# Closed plug-flow coverage profile and saturation-front width

## Result

A precursor enters a tube with bare walls at $x=0$ from time $t=0$, at constant number density $c_0$ and gas velocity $u$. With first-order, irreversible, self-limiting adsorption, the coverage behind the leading edge of the gas ($t\ge x/u$) is

$$\theta(x,t)=\frac{e^{q}-1}{e^{q}+e^{z}-1},\qquad q=kc_0\left(t-\frac{x}{u}\right),\qquad z=\frac{k\,sN_s\,x}{u}.$$

Ahead of the edge, $\theta=0$. The gas density behind the edge is $c=c_0e^{q}/(e^{q}+e^{z}-1)$.

As $t\to\infty$ during continued dosing, the distance at one instant between the points $\theta=9/10$ and $\theta=1/10$ tends to

$$W_\infty=\frac{2\ln 9\;u}{k\,(c_0+sN_s)},$$

and the front moves at $v=u\,c_0/(c_0+sN_s)$.

After a pulse of length $t_p$ and a complete purge at the same $u$, the coverage left on the wall has $q=kc_0t_p$ at every $x$. If $kc_0t_p\ge\ln 10$, its width between the same levels is

$$W_p=\frac{2\ln 9\;u}{k\,sN_s}=W_\infty\left(1+\frac{c_0}{sN_s}\right).$$

## Model and conventions

- $\theta$ is the adsorbed amount divided by its saturation value $N_s$, counted in precursor molecules per wall area.
- $s$ is the wall area per gas volume. For a circular tube of diameter $d$, $s=4/d$.
- $k$ is the rate constant per gas density, with unit m³/s.
- The gas density is uniform over the cross-section, axial diffusion is absent, and $u$ is constant.

The wall and gas balances are

$$\frac{\partial\theta}{\partial t}=kc(1-\theta),\qquad \frac{\partial c}{\partial t}+u\frac{\partial c}{\partial x}=-sN_s\frac{\partial\theta}{\partial t}.$$

Let $\tau=t-x/u$ be the time since the leading edge passed $x$. At fixed $\tau$, the left side of the gas balance is $u\,\partial c/\partial x$. With $C=c/c_0$, $q=kc_0\tau$ and $z$ as above, the balances become

$$\theta_q=C(1-\theta),\qquad C_z=-C(1-\theta),$$

where subscripts denote partial derivatives. The step dose gives $C(q,0)=1$, and the bare wall gives $\theta(0,z)=0$.

Two inverse lengths are used below:

$$a=\frac{k\,sN_s}{u},\qquad b=\frac{kc_0}{u}.$$

Thus $z=ax$ and $q=kc_0t-bx$.

## Worked case: a ruthenium precursor pulse

The model dose is bis(ethylcyclopentadienyl)ruthenium, with molecular mass 287.37 amu, in a tube of diameter 20 mm and length 1.2 m. The temperature is 520 K, the inlet partial pressure 5 Pa, the gas velocity 1 m/s and the pulse length 0.5 s. The saturation uptake is assumed to be 2 molecules per nm², and the sticking probability on the bare wall is assumed to be $\beta=$ 0.002. The results are therefore those of the model.

For an ideal gas with a Maxwell velocity distribution, the wall flux is $c\bar v/4$, with $\bar v=\sqrt{8k_BT/(\pi M)}$. Setting $N_s\,d\theta/dt=\beta(1-\theta)c\bar v/4$ gives

$$k=\frac{\beta\bar v}{4N_s},\qquad c_0=\frac{p_0}{k_BT}.$$

| Quantity | Value |
|---|---|
| $k$ | 4.89 × 10⁻²⁰ m³/s |
| $c_0$ | 6.96 × 10²⁰ m⁻³ |
| $sN_s$ | 4.00 × 10²⁰ m⁻³ |
| front speed $v$ | 0.635 m/s |
| $W_\infty$ | 81.9 mm |
| width at the end of the pulse | 81.8 mm |
| $W_p$, after the purge | 225 mm |

The positions of three coverage levels follow from the full profile, from its developed limit, and from the profile after the purge.

| $\theta$ | End of pulse, full profile (mm) | End of pulse, developed limit (mm) | After purge (mm) |
|---|---|---|---|
| 9/10 | 277 | 277 | 758 |
| 1/2 | 318 | 318 | 871 |
| 1/10 | 358 | 359 | 983 |

The profile moves downstream during the purge because precursor still in the tube continues to adsorb.

The coverage front is less steep after the purge than at the end of the pulse, and it lies farther downstream. The curves show the full profile $\theta(x)$ at these two stages along the whole tube, for a pulse of 0.5 s at an inlet partial pressure of 5 Pa and a gas velocity of 1 m/s, with the other parameters as in the worked case.

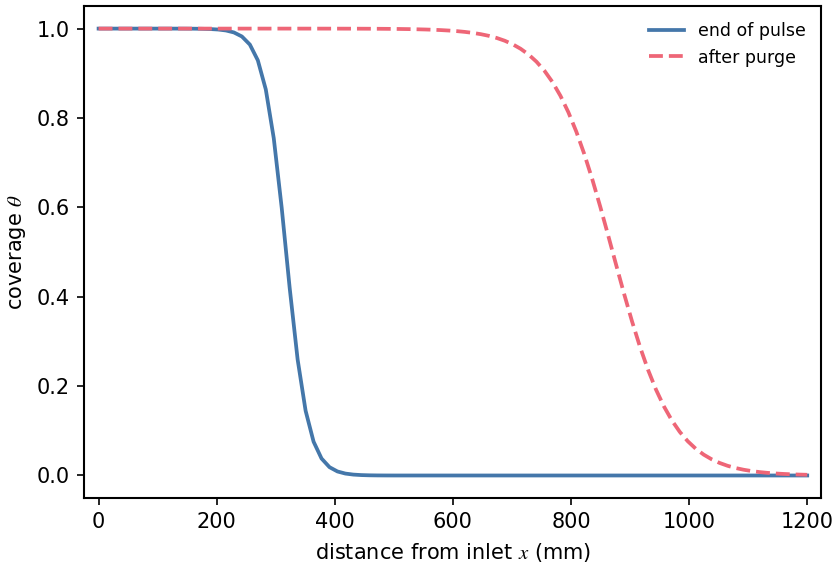

Solving the profile for $q$ gives the pulse length that leaves $\theta=9/10$ at the outlet $x=L$ after the purge:

$$t_L=\frac{1}{kc_0}\ln\left(1+9e^{aL}\right).$$

Here $t_L=$ 0.754 s.

## First derivation: accumulated exposure

**Profile.** Define the dimensionless exposure of a wall point,

$$E(q,z)=\int_0^q C(q',z)\,dq'.$$

At fixed $z$, the wall equation is linear in $1-\theta$. Since the wall starts bare,

$$\theta=1-e^{-E}.$$

Integrating the gas equation over $q'$ and using $C(1-\theta)=\theta_{q'}$ gives

$$E_z=-\int_0^q\theta_{q'}\,dq'=-\theta=-(1-e^{-E}).$$

At fixed $q$ this is an ordinary differential equation in $z$, with $E(q,0)=q$. Multiplication by $e^E$ makes it linear:

$$\frac{\partial}{\partial z}(e^E-1)=-(e^E-1),\qquad e^E-1=(e^q-1)e^{-z}.$$

Therefore

$$\theta=\frac{e^E-1}{e^E}=\frac{(e^q-1)e^{-z}}{1+(e^q-1)e^{-z}}=\frac{e^q-1}{e^q+e^z-1}.$$

**Width during dosing.** Solving the profile for $z$ gives

$$z-q=\ln\frac{1-\theta}{\theta}+\ln(1-e^{-q}).$$

At fixed $t$, $z-q=(a+b)x-kc_0t$. The position $x_\theta$ of a coverage level therefore obeys

$$(a+b)x_\theta=kc_0t+\ln\frac{1-\theta}{\theta}+\ln(1-e^{-q_\theta}),$$

where $q_\theta$ is the value of $q$ at that position.

For fixed $\theta$ between 0 and 1, $q_\theta\to\infty$ as $t\to\infty$. Indeed, a bounded $q_\theta$ would bound $z$ from above through the preceding relation, whereas $q+(c_0/sN_s)z=kc_0t$ grows without bound. The last logarithm thus tends to zero. Subtracting the positions for $\theta=1/10$ and $\theta=9/10$ leaves

$$W_\infty=\frac{\ln9-(-\ln9)}{a+b}=\frac{2\ln9\;u}{k(c_0+sN_s)}.$$

The term $kc_0t/(a+b)=vt$ gives the front speed.

**Width after a purge.** For a pulse of length $t_p$, the inlet exposure stops growing at $kc_0t_p$. The equation for $E_z$ still holds, so $q$ in the coverage formula is replaced by $kc_0\min(\tau,t_p)$. Once $\tau\ge t_p$, this value is the same at every $x$, and

$$ax_\theta=\ln\frac{1-\theta}{\theta}+\ln\left(e^{kc_0t_p}-1\right).$$

The difference between the two levels is $W_p=2\ln9/a$. The condition $kc_0t_p\ge\ln10$ places the level $\theta=9/10$ at $x\ge0$.

## Second derivation: linearising potential

**Profile.** Let $\varphi=1-\theta$ be the vacant fraction. The balances are

$$\varphi_q=-C\varphi,\qquad C_z=-C\varphi.$$

Hence $\varphi_q=C_z$. On the quadrant $q\ge0$, $z\ge0$, this equality guarantees a potential $\psi$ with

$$\psi_q=C,\qquad \psi_z=\varphi,\qquad \psi(0,0)=0.$$

Either balance then reads $\psi_{qz}=-\psi_q\psi_z$. For $F=e^\psi$,

$$F_{qz}=(\psi_{qz}+\psi_q\psi_z)F=0.$$

Thus $F$ is the sum of a function of $q$ and a function of $z$. The inlet condition $C(q,0)=1$ gives $F(q,0)=e^q$. The bare wall, $\varphi(0,z)=1$, gives $F(0,z)=e^z$. Consequently

$$F=e^q+e^z-1,\qquad C=\frac{F_q}{F}=\frac{e^q}{F},\qquad \theta=1-\frac{F_z}{F}=\frac{e^q-1}{F}.$$

**Width during dosing.** The solution satisfies $C=\theta+1/F$, $\theta_q=C(1-\theta)$ and $\theta_z=-\theta(1-\theta)$. Along the tube at fixed $t$, $dq/dx=-b$ and $dz/dx=a$, so

$$\frac{d\theta}{dx}=-(1-\theta)\left[(a+b)\theta+\frac{b}{F}\right].$$

The coverage falls monotonically with $x$. When $kc_0t\ge\ln10$, both levels exist and their separation is

$$W=\int_{1/10}^{9/10}\frac{d\theta}{(1-\theta)\left[(a+b)\theta+b/F\right]}.$$

Dropping the positive term $b/F$ gives the upper bound

$$W<\frac{1}{a+b}\int_{1/10}^{9/10}\frac{d\theta}{\theta(1-\theta)}=\frac{2\ln9}{a+b}=W_\infty.$$

For a lower bound, note that $F\ge e^{\max(q,z)}$. The relation $q+(c_0/sN_s)z=kc_0t$ requires

$$\max(q,z)\ge\mu=\frac{kc_0t\,sN_s}{c_0+sN_s}.$$

Hence $F\ge e^\mu$. Since $10\theta\ge1$ over the integration range, $b/F\le10\,\theta\,b\,e^{-\mu}$, and

$$\frac{W_\infty}{1+\varepsilon}\le W<W_\infty,\qquad \varepsilon=\frac{10\,c_0}{c_0+sN_s}\,e^{-\mu}.$$

As $t\to\infty$, $\varepsilon\to0$ and $W\to W_\infty$. At the end of the pulse in the worked case, $\varepsilon=$ 0.013.

## What each route assumes

Both routes use the plug-flow balances, constant $u$, uniform $k$, $s$ and $N_s$, irreversible adsorption that is first order in gas density and vacant fraction, a bare initial wall, and a step dose. Neither presupposes a travelling front or a particular ratio $c_0/(sN_s)$.

**The exposure route** assumes that the gas equation may be integrated over time at each position and that differentiation with respect to $z$ may be taken outside that integral. The first-order wall law turns exposure into coverage, and the bare wall makes the integrated uptake equal to $\theta$. Its width proof takes the long-time limit of the level positions.

**The potential route** assumes continuously differentiable $C$ and $\varphi$ behind the leading edge, so that $\psi$ exists and its mixed derivatives agree. It uses data on two boundaries: the inlet, $z=0$, and the leading edge, $q=0$. Its width proof integrates the spatial slope and bounds the width at finite time, provided that $kc_0t\ge\ln10$.